Question

Why do mean decay rates of 4d ions scale as (11−N)/10 and (N+1)/6?

For tin and other highly charged EUV emitters with a lower configuration 4p⁶4dᴺ, I have read that the mean radiative rate of 4dᴺ⁻¹4f is (11−N)/10 times the one-electron 4f→4d rate, and that of 4p⁵4dᴺ⁺¹ is (N+1)/6 times the one-electron 4d→4p rate. For Tb²⁸⁺, with N = 1, this gives 1 for 4f and 1/3 for 4p⁵4d². How can two 4d electrons radiate more slowly than one? Does every state have this rate? What is the smallest model in which I can check it by hand?

Answer

Each factor is the number of electrons in the upper subshell times the vacant fraction of the lower subshell. The one-electron rate refers to an empty lower subshell, whereas in 4p⁵4d² five of the six 4p places are taken, so the factor is 2 × 1/6. It is a mean over states whose individual rates differ, as a model with four spin-orbitals shows.

1. Premises

Take electric-dipole emission between two configurations built from the same orthonormal, nonrelativistic orbitals. Give every transition the same photon energy ħω. Give every upper state the same weight, so that a level of angular momentum J counts 2J+1 times.

Let uᵢ remove an electron from upper spin-orbital i, and let vⱼ† create one in lower spin-orbital j. The downward part of the summed electron coordinate xₖ (k = 1, 2, 3) is

Dₖ = Σᵢⱼ ⟨j|xₖ|i⟩ vⱼ† uᵢ.

The golden rule, summed over all states of the lower configuration, gives the rate of an upper state ψ as

A(ψ) = ⟨ψ|Γ|ψ⟩, with Γ = C Σₖ Dₖ†Dₖ and C = 4αω³/(3c²),

where α is the fine-structure constant and c the speed of light. The mean rate ⟨A⟩ is the trace of Γ divided by the number of upper states, so it is the same in every orthonormal basis.

2. The smallest model

Two upper spin-orbitals are the fewest that can hold two electrons, and two lower ones are the fewest that can be partly filled. Take therefore one upper orbital u and one lower orbital v, each with spin ↑ or ↓, joined by a single real matrix element z₀ = ⟨v|z|u⟩. Then

Γ = A₀ D†D, with D = v↑†u↑ + v↓†u↓ and A₀ = C z₀².

A₀ is the one-electron rate. D replaces a u† by the v† of the same spin, and the term vanishes if that place is already filled. The rate is A₀ times the squared norm of the result. With |0⟩ the empty state, four configurations can radiate.

u¹v⁰: D u↑†|0⟩ = v↑†|0⟩, and likewise for ↓. Both states have the rate A₀.

u²v⁰: D u↑†u↓†|0⟩ = v↑†u↓†|0⟩ + u↑†v↓†|0⟩. The two terms are orthonormal, so the rate is 2A₀.

u²v¹: D u↑†u↓†v↑†|0⟩ = u↑†v↓†v↑†|0⟩, because the ↑ electron is blocked. This state and its spin-reversed partner each have the rate A₀.

u¹v¹: write |↑↓⟩ = u↑†v↓†|0⟩, and so on. D annihilates |↑↑⟩ and |↓↓⟩, while anticommutation gives

D|↑↓⟩ = +v↑†v↓†|0⟩,
D|↓↑⟩ = −v↑†v↓†|0⟩.

These two states reach the same final state and can interfere. Mixing them through an angle θ gives

ψ₁ = cos θ |↑↓⟩ − sin θ |↓↑⟩, with rate A₀(1 + sin 2θ),
ψ₂ = sin θ |↑↓⟩ + cos θ |↓↑⟩, with rate A₀(1 − sin 2θ).

At θ = π/4, ψ₁ is the singlet, with rate 2A₀, and the three triplet states are dark. For any θ the four rates add up to 2A₀, so the mean is A₀/2. None of the singlet and triplet states has this rate itself.

The mixing angle θ runs from 0 to π/2 in the plot, which shows the rates of the four u¹v¹ states in units of A₀ at a common photon energy. Whatever ψ₁ gains, ψ₂ loses, until at θ = π/4 the singlet ψ₁ carries the whole sum 2A₀ and ψ₂ is dark. Since |↑↑⟩ and |↓↓⟩ are dark throughout, the mean of the four states stays at A₀/2 for every angle.

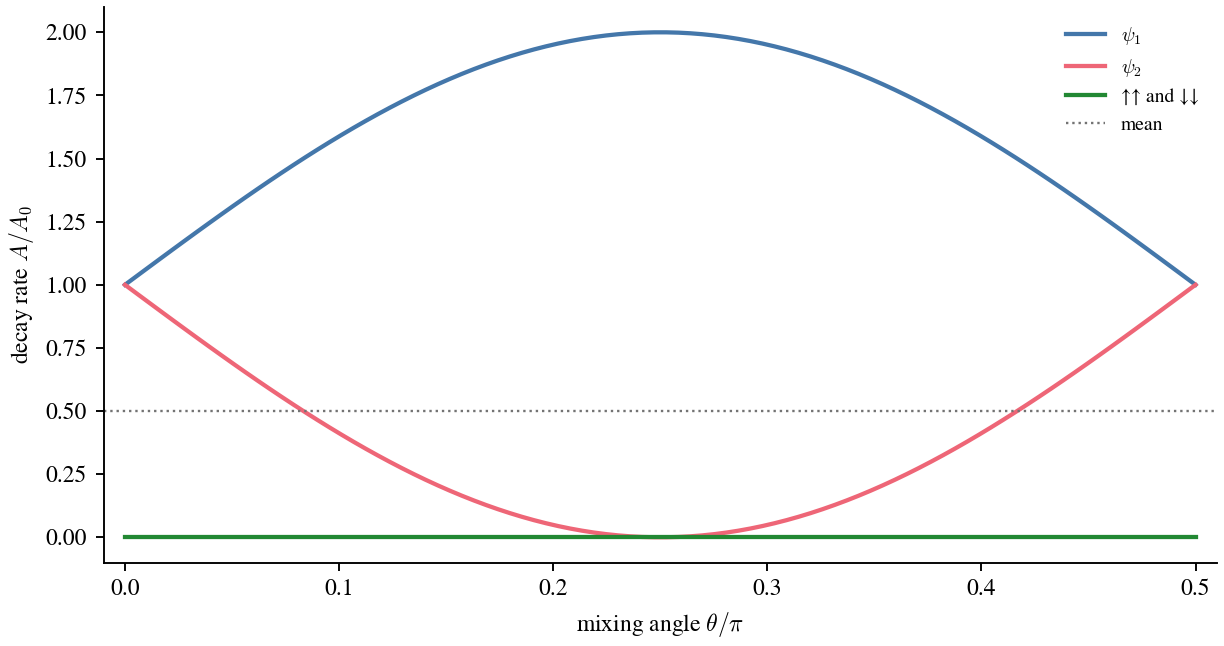

For numbers, assume ħω = 180 eV and z₀ = 0.3 a₀, with a₀ the Bohr radius. The model's means are then

u¹v⁰: 1 × (2/2) A₀ = 5.58 × 10¹¹ s⁻¹
u²v⁰: 2 × (2/2) A₀ = 1.12 × 10¹² s⁻¹
u¹v¹: 1 × (1/2) A₀ = 2.79 × 10¹¹ s⁻¹
u²v¹: 2 × (1/2) A₀ = 5.58 × 10¹¹ s⁻¹

Each is written as upper electrons times vacant lower fraction times A₀.

3. The general statement

Let the upper subshell have g spin-orbitals and n electrons, and the lower one g′ spin-orbitals and n′ electrons, counted before emission. Evaluate the trace in Slater determinants. From a given determinant, different jumps i→j lead to orthogonal determinants, so its rate is the sum of

γᵢⱼ = C Σₖ |⟨j|xₖ|i⟩|²

over occupied i and vacant j. A given i is occupied in a fraction n/g of the determinants. Independently, a given j is vacant in a fraction (g′−n′)/g′. The one-electron rate is A₁ = (1/g) Σᵢⱼ γᵢⱼ, and hence

⟨A⟩ = n × (g′−n′)/g′ × A₁.

Setting g = g′ = 2 reproduces all four results of the small model.

For 4dᴺ⁻¹4f → 4dᴺ, with 1 ≤ N ≤ 10, put n = 1, g′ = 10 and n′ = N−1:

⟨A⟩ = (11−N)/10 × A₁(4f→4d).

For 4p⁵4dᴺ⁺¹ → 4p⁶4dᴺ, with 0 ≤ N ≤ 9, put n = N+1, g′ = 6 and n′ = 5:

⟨A⟩ = (N+1)/6 × A₁(4d→4p).

4. Tb²⁸⁺

The upper configuration 4p⁶4f corresponds to u¹v⁰: one electron above an empty subshell, with factor 1. The configuration 4p⁵4d² corresponds to u²v¹: two electrons above one hole. The vacant fraction is now 1/6 instead of 1/2, which turns the model's factor 1 into 1/3.

For a jump from orbital angular momentum l to l−1, the angular integrals give A₁ = C R² l/(2l+1), where R is the radial matrix element of r. Keep the assumed photon energy, and assume R = 0.4 a₀ for 4f→4d and R = 0.5 a₀ for 4d→4p. This model ion has

A₁(4f→4d) = (3/7) C R² = 4.25 × 10¹¹ s⁻¹,
A₁(4d→4p) = (2/5) C R² = 6.20 × 10¹¹ s⁻¹.

The 14 states of 4f have the mean rate 4.25 × 10¹¹ s⁻¹. The configuration 4p⁵4d² has 6 hole positions times 45 electron pairs, or 270 states, with the mean rate 2.07 × 10¹¹ s⁻¹. Its mean is the smaller one, but its summed rate, 90 A₁(4d→4p), is 9.38 times that of 4f.

The dark states of the small model reappear here. Each of the three Dₖ maps 4p⁵4d² into the 10 states of 4p⁶4d, so Γ has rank at most 30. At least 240 of its eigenstates therefore have zero rate, and the remaining 30 carry the whole sum, with a mean of 3 A₁(4d→4p). Energy eigenstates are superpositions of these eigenstates of Γ, and their mean over the whole configuration stays A₁(4d→4p)/3.

Both upper configurations have odd parity, so the Coulomb interaction can mix them. At a common photon energy this is another change of basis, which preserves the trace over all 284 states. Their joint mean is

[14 A₁(4f→4d) + 90 A₁(4d→4p)]/284 = 2.17 × 10¹¹ s⁻¹

for any strength of the mixing.

5. Why the photon energy has to be common

Return to u¹v¹ and add an exchange integral K, which shifts the singlet by +K and the three triplet states by −K. The mean shift is −K/2, so the singlet lies (3/2) × K above the configuration mean. Let ħω be the distance from that mean to the lower state v². The singlet carries the whole rate, and giving it its own photon energy in the ω³ factor yields

⟨A⟩ = (A₀/2) × [1 + (3/2) × K/(ħω)]³.

With an assumed K = 10 eV, this is 1.27 times the occupation result A₀/2. The occupation factor counts dipole strength, and it becomes a ratio of mean rates when all transitions share the same ω³.